\section{Pressure law of equilibrium etch selectivity}

Two elemental solids A and B stand in one gas $\mathrm{X_2}$ and leave as the vapours $\mathrm{AX}_n$ and $\mathrm{BX}_m$. At equilibrium the ratio of the two product pressures is
\begin{equation}
S\equiv\frac{p_{\mathrm A}}{p_{\mathrm B}}=\frac{K_{\mathrm A}}{K_{\mathrm B}}\left(\frac{p_{\mathrm{X_2}}}{p^\circ}\right)^{(n-m)/2}.
\label{eq:law}
\end{equation}
Here $p_{\mathrm{X_2}}$ is the pressure of $\mathrm{X_2}$ that remains at equilibrium, not the pressure that was fed. The problems below derive the law, connect the remaining pressure with the fed one, and apply both to tantalum and silicon in chlorine.

\subsection*{Premises and notation}

\begin{itemize}
\item The temperature $T$ is uniform and the gases are ideal.
\item A and B are separate pure solids, both still present at equilibrium. Their chemical potentials are taken at the standard values.
\item The gas contains $\mathrm{X_2}$, $\mathrm{AX}_n$ and $\mathrm{BX}_m$ and no other species. The products do not condense. The numbers $n$ and $m$ are positive.
\item The standard pressure is $p^\circ=$ 100 kPa. Reduced pressures are $y=p_{\mathrm{X_2}}/p^\circ$, $u=p_{\mathrm A}/p^\circ$ and $w=p_{\mathrm B}/p^\circ$, where $p_{\mathrm A}$ and $p_{\mathrm B}$ belong to the vapours $\mathrm{AX}_n$ and $\mathrm{BX}_m$.
\item Reaction quantities refer to one mole of product vapour, so they belong to
\begin{equation}
\mathrm{A(s)}+\tfrac n2\,\mathrm{X_2}\rightleftharpoons\mathrm{AX}_n,\qquad
\mathrm{B(s)}+\tfrac m2\,\mathrm{X_2}\rightleftharpoons\mathrm{BX}_m .
\label{eq:reactions}
\end{equation}
\end{itemize}

\subsection*{Problem 1: One solid and its vapour}

Find the equilibrium pressure of $\mathrm{AX}_n$ over solid A at a given remaining pressure of $\mathrm{X_2}$. Show that the result does not change when the reaction is written for two moles of product.

\textbf{Solution.} At equilibrium the chemical potentials on the two sides of the first reaction balance:
\begin{equation}
\mu_{\mathrm A}^\circ+\tfrac n2\left(\mu_{\mathrm{X_2}}^\circ+RT\ln y\right)=\mu_{\mathrm{AX}_n}^\circ+RT\ln u .
\end{equation}
The solid contributes no logarithm, because its chemical potential has its standard value. Collect the standard terms in
\begin{equation}
\Delta G_{\mathrm A}^\circ=\mu_{\mathrm{AX}_n}^\circ-\mu_{\mathrm A}^\circ-\tfrac n2\mu_{\mathrm{X_2}}^\circ,\qquad
K_{\mathrm A}=\exp\!\left(-\frac{\Delta G_{\mathrm A}^\circ}{RT}\right).
\end{equation}
The balance then reads $\ln u=\ln K_{\mathrm A}+\tfrac n2\ln y$, or
\begin{equation}
u=K_{\mathrm A}\,y^{n/2}.
\label{eq:u}
\end{equation}

For $2\mathrm A+n\mathrm{X_2}\rightleftharpoons2\mathrm{AX}_n$ the standard Gibbs energy doubles, so the constant is $K'=K_{\mathrm A}^2$. Mass action gives $u^2=K'y^n$. Its positive root is again (\ref{eq:u}). The exponent $n/2$ counts molecules of $\mathrm{X_2}$ per molecule of product, and this count does not depend on how the equation is scaled.

\subsection*{Problem 2: Two solids in the same gas}

Derive (\ref{eq:law}). Decide when $S$ is independent of the remaining pressure, find the pressure at which $S=1$, and state what $S$ counts.

\textbf{Solution.} The argument of Problem 1 applies to B with $m$ in place of $n$, so $w=K_{\mathrm B}y^{m/2}$. Both solids see the same $y$. Division gives
\begin{equation}
S=\frac uw=\frac{K_{\mathrm A}}{K_{\mathrm B}}\,y^{(n-m)/2},
\label{eq:S}
\end{equation}
which is (\ref{eq:law}). The logarithmic slope at constant temperature is
\begin{equation}
\left(\frac{\partial\ln S}{\partial\ln y}\right)_T=\frac{n-m}{2}.
\end{equation}
It vanishes if and only if $n=m$. In that case $S=K_{\mathrm A}/K_{\mathrm B}$ at every remaining pressure. If $n>m$, more $\mathrm{X_2}$ favours removal of A; if $n<m$, it favours removal of B.

For $n\neq m$, setting $S=1$ in (\ref{eq:S}) gives the crossover pressure
\begin{equation}
p^*=p^\circ\left(\frac{K_{\mathrm B}}{K_{\mathrm A}}\right)^{2/(n-m)} .
\label{eq:cross}
\end{equation}
With $n>m$, A has the larger product pressure above $p^*$ and B has it below. A ratio $K_{\mathrm A}/K_{\mathrm B}$ above one therefore does not by itself say which solid is removed more. It gives the answer at $p_{\mathrm{X_2}}=p^\circ$.

A gas volume $V$ holds $p_{\mathrm A}V/(RT)$ moles of $\mathrm{AX}_n$, each molecule with one atom of A, and likewise for B. If the gas started without either product, $S$ is the number of A atoms removed per B atom removed. For equal exposed areas and uniform removal, the ratio of removed thicknesses is $S\,v_{\mathrm A}/v_{\mathrm B}$, where $v_{\mathrm A}$ and $v_{\mathrm B}$ are the molar volumes of the solids. At constant temperature this factor leaves the pressure exponent unchanged.

\subsection*{Problem 3: From the charge to the remaining pressure}

A closed vessel with fixed gas volume receives $\mathrm{X_2}$ and no product vapour. The charge pressure $P_0$ is the pressure that this $\mathrm{X_2}$ would have at the working temperature without reaction. Show that $P_0$ fixes one remaining pressure, and find how $S$ depends on $P_0$.

\textbf{Solution.} Let $a=P_0/p^\circ$. At fixed volume and temperature, reduced pressures are proportional to amounts. Conservation of X atoms gives $2a=2y+nu+mw$, hence
\begin{equation}
a=y+\frac n2K_{\mathrm A}y^{n/2}+\frac m2K_{\mathrm B}y^{m/2}.
\label{eq:balance}
\end{equation}
The right side rises strictly from zero without bound as $y$ grows. Each positive $a$ therefore has one solution $y$.

Differentiate (\ref{eq:balance}) with respect to $\ln y$ and divide by $a$:
\begin{equation}
\nu\equiv\frac{d\ln a}{d\ln y}=\frac{y+(n/2)^2u+(m/2)^2w}{y+(n/2)u+(m/2)w}.
\label{eq:nu}
\end{equation}
This is a weighted mean of $1$, $n/2$ and $m/2$. The weights are the fractions of all X atoms held by $\mathrm{X_2}$, $\mathrm{AX}_n$ and $\mathrm{BX}_m$. The chain rule gives
\begin{equation}
\left(\frac{\partial\ln S}{\partial\ln P_0}\right)_T=\frac{n-m}{2\nu}.
\label{eq:feedslope}
\end{equation}
Since $\nu$ is positive and finite, $S$ is independent of the charge if and only if $n=m$. The criterion of Problem 2 survives, but the exponent changes:
\begin{itemize}
\item If nearly all X stays in $\mathrm{X_2}$, then $\nu\to1$ and the exponent tends to $(n-m)/2$.
\item If nearly all X goes into $\mathrm{BX}_m$, then $\nu\to m/2$ and the exponent tends to $(n-m)/m$.
\item If nearly all X goes into $\mathrm{AX}_n$, then $\nu\to n/2$ and the exponent tends to $(n-m)/n$.
\end{itemize}

\subsection*{Problem 4: Selectivity as a displacement equilibrium}

Eliminate $y$ from the two equilibria. Express $S$ through the pressure of $\mathrm{BX}_m$ and the equilibrium constant of one reaction between the solids and the vapours.

\textbf{Solution.} From $w=K_{\mathrm B}y^{m/2}$ follows $y=(w/K_{\mathrm B})^{2/m}$. Insertion into (\ref{eq:u}) gives $u=K_{\mathrm A}(w/K_{\mathrm B})^{n/m}$, so that
\begin{equation}
S=K_{\mathrm A}K_{\mathrm B}^{-n/m}\,w^{(n-m)/m}.
\label{eq:Sw}
\end{equation}
Now take $n$ times the reaction of B and subtract $m$ times the reaction of A. The $\mathrm{X_2}$ cancels, since each part contains $nm/2$ molecules of it:
\begin{equation}
m\,\mathrm{AX}_n+n\,\mathrm{B(s)}\rightleftharpoons m\,\mathrm{A(s)}+n\,\mathrm{BX}_m,\qquad
K_{\mathrm d}=\frac{K_{\mathrm B}^{\,n}}{K_{\mathrm A}^{\,m}}=\frac{w^n}{u^m}.
\end{equation}
The prefactor in (\ref{eq:Sw}) is $K_{\mathrm d}^{-1/m}$. A large $K_{\mathrm d}$ means that B takes X away from $\mathrm{AX}_n$ and returns A to the solid. This lowers $S$ at a given pressure of $\mathrm{BX}_m$.

\subsection*{Problem 5: Temperature at fixed pressure of which gas?}

Find the temperature slope of $\ln S$ first at fixed $p_{\mathrm{X_2}}$, then at fixed $p_{\mathrm B}$. Can the two slopes have opposite signs?

\textbf{Solution.} The van 't Hoff equation at fixed $p^\circ$ is $d\ln K/dT=\Delta H^\circ/(RT^2)$ for each reaction. Applied to (\ref{eq:S}), it gives
\begin{equation}
\left(\frac{\partial\ln S}{\partial T}\right)_{p_{\mathrm{X_2}}}=\frac{\Delta H_{\mathrm A}^\circ-\Delta H_{\mathrm B}^\circ}{RT^2}.
\label{eq:Ty}
\end{equation}
Applied to (\ref{eq:Sw}), it gives
\begin{equation}
\left(\frac{\partial\ln S}{\partial T}\right)_{p_{\mathrm B}}=\frac{\Delta H_{\mathrm A}^\circ-(n/m)\Delta H_{\mathrm B}^\circ}{RT^2}.
\label{eq:Tw}
\end{equation}
The second numerator contains $n/m$ because the remaining $\mathrm{X_2}$ must change with temperature to keep $p_{\mathrm B}$ fixed. For $n>m$ and an exothermic reaction of B, the signs are opposite when
\begin{equation}
\frac nm\Delta H_{\mathrm B}^\circ<\Delta H_{\mathrm A}^\circ<\Delta H_{\mathrm B}^\circ .
\label{eq:window}
\end{equation}
In this window heating lowers $S$ at fixed $p_{\mathrm{X_2}}$ and raises it at fixed $p_{\mathrm B}$. A temperature slope of the selectivity therefore has to name the pressure that is held.

\subsection*{Problem 6: Two separate vessels}

Solid A stands in one vessel and solid B in another. Both vessels receive the same charge $a$. Find the ratio of the product pressures when both equilibrium constants become large at fixed $a$, and reconcile it with the pressure law.

\textbf{Solution.} In the vessel with A, conservation of X reads $a=y_{\mathrm A}+(n/2)u$, with $u=K_{\mathrm A}y_{\mathrm A}^{n/2}$. Both terms are positive, so
\begin{equation}
0<y_{\mathrm A}<\left(\frac{2a}{nK_{\mathrm A}}\right)^{2/n}.
\end{equation}
The upper bound tends to zero as $K_{\mathrm A}$ grows, hence $u\to2a/n$. In the same way $w\to2a/m$ in the other vessel. The ratio becomes
\begin{equation}
\frac uw\to\frac mn ,
\label{eq:separate}
\end{equation}
whatever the charge. This does not contradict Problem 2. The two remaining pressures are set separately, and the general ratio is
\begin{equation}
\frac uw=\frac{K_{\mathrm A}\,y_{\mathrm A}^{n/2}}{K_{\mathrm B}\,y_{\mathrm B}^{m/2}} .
\end{equation}
It reduces to (\ref{eq:S}) when $y_{\mathrm A}=y_{\mathrm B}$. The phrase ``in the same gas'' is thus a premise of the law. In the limit of complete conversion, separate vessels compare how many X atoms each product needs, and the equilibrium constants drop out.

\subsection*{Problem 7: Constants for a tantalum--silicon model}

Let A be tantalum with the product $\mathrm{TaCl_5}$, and B silicon with the product $\mathrm{SiCl_4}$. The model uses assumed reaction enthalpies and entropies that do not vary with temperature. The assumed heats released per mole of product are 760 kJ/mol for tantalum and 660 kJ/mol for silicon. The assumed entropy decreases are 190 J/(mol K) and 130 J/(mol K). Find the selectivity law and the crossover pressure at 1000 K. What does the law give if a charge of 100 Pa is mistaken for the remaining pressure?

\textbf{Solution.} Here $n=5$ and $m=4$. The reactions are
\begin{equation}
\mathrm{Ta}+\tfrac52\mathrm{Cl_2}\rightleftharpoons\mathrm{TaCl_5},\qquad
\mathrm{Si}+2\mathrm{Cl_2}\rightleftharpoons\mathrm{SiCl_4},
\end{equation}
and the law becomes
\begin{equation}
S=\frac{K_{\mathrm{Ta}}}{K_{\mathrm{Si}}}\left(\frac{p_{\mathrm{Cl_2}}}{p^\circ}\right)^{1/2}.
\label{eq:TaSi}
\end{equation}
Released heats and entropy decreases enter as negative $\Delta H^\circ$ and $\Delta S^\circ$ in
\begin{equation}
K=\exp\!\left(-\frac{\Delta H^\circ}{RT}+\frac{\Delta S^\circ}{R}\right).
\end{equation}
This gives $K_{\mathrm{Ta}}=$ 5.93 × 10²⁹ and $K_{\mathrm{Si}}=$ 4.83 × 10²⁷, with the ratio $K_{\mathrm{Ta}}/K_{\mathrm{Si}}=$ 123. By (\ref{eq:cross}) the crossover lies at
\begin{equation}
p^*=p^\circ\left(\frac{K_{\mathrm{Si}}}{K_{\mathrm{Ta}}}\right)^2,
\end{equation}
which is 6.63 Pa of remaining chlorine.

If the charge is put into (\ref{eq:TaSi}) by mistake, the result is 3.88. It is above one and names tantalum as the solid that is removed more. The next problem replaces the charge by the pressure that belongs in the law.

\subsection*{Problem 8: Tantalum and silicon under one charge of chlorine}

Both solids of Problem 7 stand in one closed vessel at 1000 K. Find the selectivity for charges of 10, 100 and 1000 Pa, its dependence on the charge, and the effect of working at 1100 K. Compare with separate vessels.

\textbf{Solution.} The balance (\ref{eq:balance}) is
\begin{equation}
a=y+\tfrac52K_{\mathrm{Ta}}y^{5/2}+2K_{\mathrm{Si}}y^2 .
\end{equation}
All terms are positive, so $y$ lies below $b=\sqrt{a/(2K_{\mathrm{Si}})}$. With $y=bz$ the equation for the scaled unknown is
\begin{equation}
\frac baz+\frac{5K_{\mathrm{Ta}}b^{5/2}}{2a}z^{5/2}+z^2=1,\qquad 0<z<1 .
\end{equation}
Its numerical root gives $y$, and the two mass-action laws then give the product pressures. All pressures in the table are in Pa.

\begin{center}
\begin{tabular}{lllll}
\hline
Charge & Remaining $\mathrm{Cl_2}$ & $\mathrm{TaCl_5}$ & $\mathrm{SiCl_4}$ & $S$\\
\hline
10 & 1.02 × 10⁻¹¹ & 6.20 × 10⁻⁶ & 5.00 & 1.24 × 10⁻⁶\\
100 & 3.22 × 10⁻¹¹ & 1.10 × 10⁻⁴ & 50.0 & 2.20 × 10⁻⁶\\
1000 & 1.02 × 10⁻¹⁰ & 0.00196 & 500 & 3.92 × 10⁻⁶\\
\hline
\end{tabular}
\end{center}

In all three cases the remaining chlorine lies below the crossover pressure and $S$ is below one. The model removes more silicon atoms than tantalum atoms, although $K_{\mathrm{Ta}}$ exceeds $K_{\mathrm{Si}}$. Confusing the charge with the remaining pressure in Problem 7 therefore named the wrong solid.

A given chlorine pressure leads to a far higher selectivity when it is the pressure remaining at equilibrium than when it is the charge, as the plot of $S$ against either pressure at 1000 K shows. The curve for the remaining pressure crosses $S=1$ at $p^*=$ 6.63 Pa, while the curve for the charge, from the full balance with both solids in one vessel, stays far below one over the whole range shown.

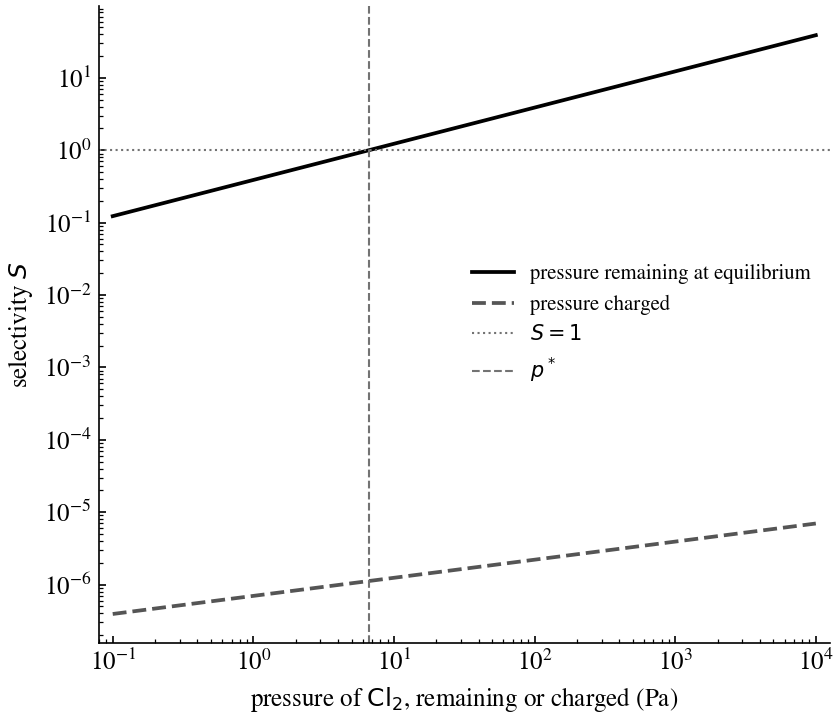

\textbf{Dependence on the charge.} At 100 Pa the fraction of chlorine atoms outside $\mathrm{SiCl_4}$ is 2.75 × 10⁻⁶. Equation (\ref{eq:nu}) gives $\nu=$ 2.00, and (\ref{eq:feedslope}) gives the exponent 0.250. This is the limit $(n-m)/m=1/4$ of Problem 3. The exponent in the remaining pressure is still $1/2$. The two agree because the remaining pressure itself rises nearly as the square root of the charge.

The same limit follows from Problem 4. Chlorine conservation requires $w<a/2$, so (\ref{eq:Sw}) yields the bound
\begin{equation}
S<K_{\mathrm{Ta}}K_{\mathrm{Si}}^{-5/4}\left(\frac{P_0}{2p^\circ}\right)^{1/4}.
\label{eq:bound}
\end{equation}
At 100 Pa the bound is 2.20 × 10⁻⁶, and the solution of the full balance agrees with it to better than one part in ten thousand.

\textbf{Dependence on temperature.} The assumed enthalpies lie in the window (\ref{eq:window}). Between 1000 K and 1100 K, $S$ changes by the factor 0.335 if the remaining chlorine pressure is held. If instead the charge pressure, referred to the working temperature, is held at 100 Pa, the full balance gives the factor 2.04. The second factor follows (\ref{eq:Tw}), because nearly all chlorine is in $\mathrm{SiCl_4}$ at both temperatures and its pressure is then nearly fixed by the charge.

\textbf{Separate vessels.} With 100 Pa charged over each solid alone at 1000 K, the product pressures are 40 Pa of $\mathrm{TaCl_5}$ and 50 Pa of $\mathrm{SiCl_4}$. Their ratio is 0.800, the value $m/n=4/5$ of (\ref{eq:separate}). The remaining chlorine pressures are 5.39 × 10⁻⁹ Pa over tantalum and 3.22 × 10⁻¹¹ Pa over silicon. In the shared vessel silicon sets the lower chlorine pressure for both solids, and by $u=K_{\mathrm{Ta}}y^{5/2}$ this suppresses $\mathrm{TaCl_5}$. For this model pair, the selectivity at equilibrium thus comes from sharing the gas.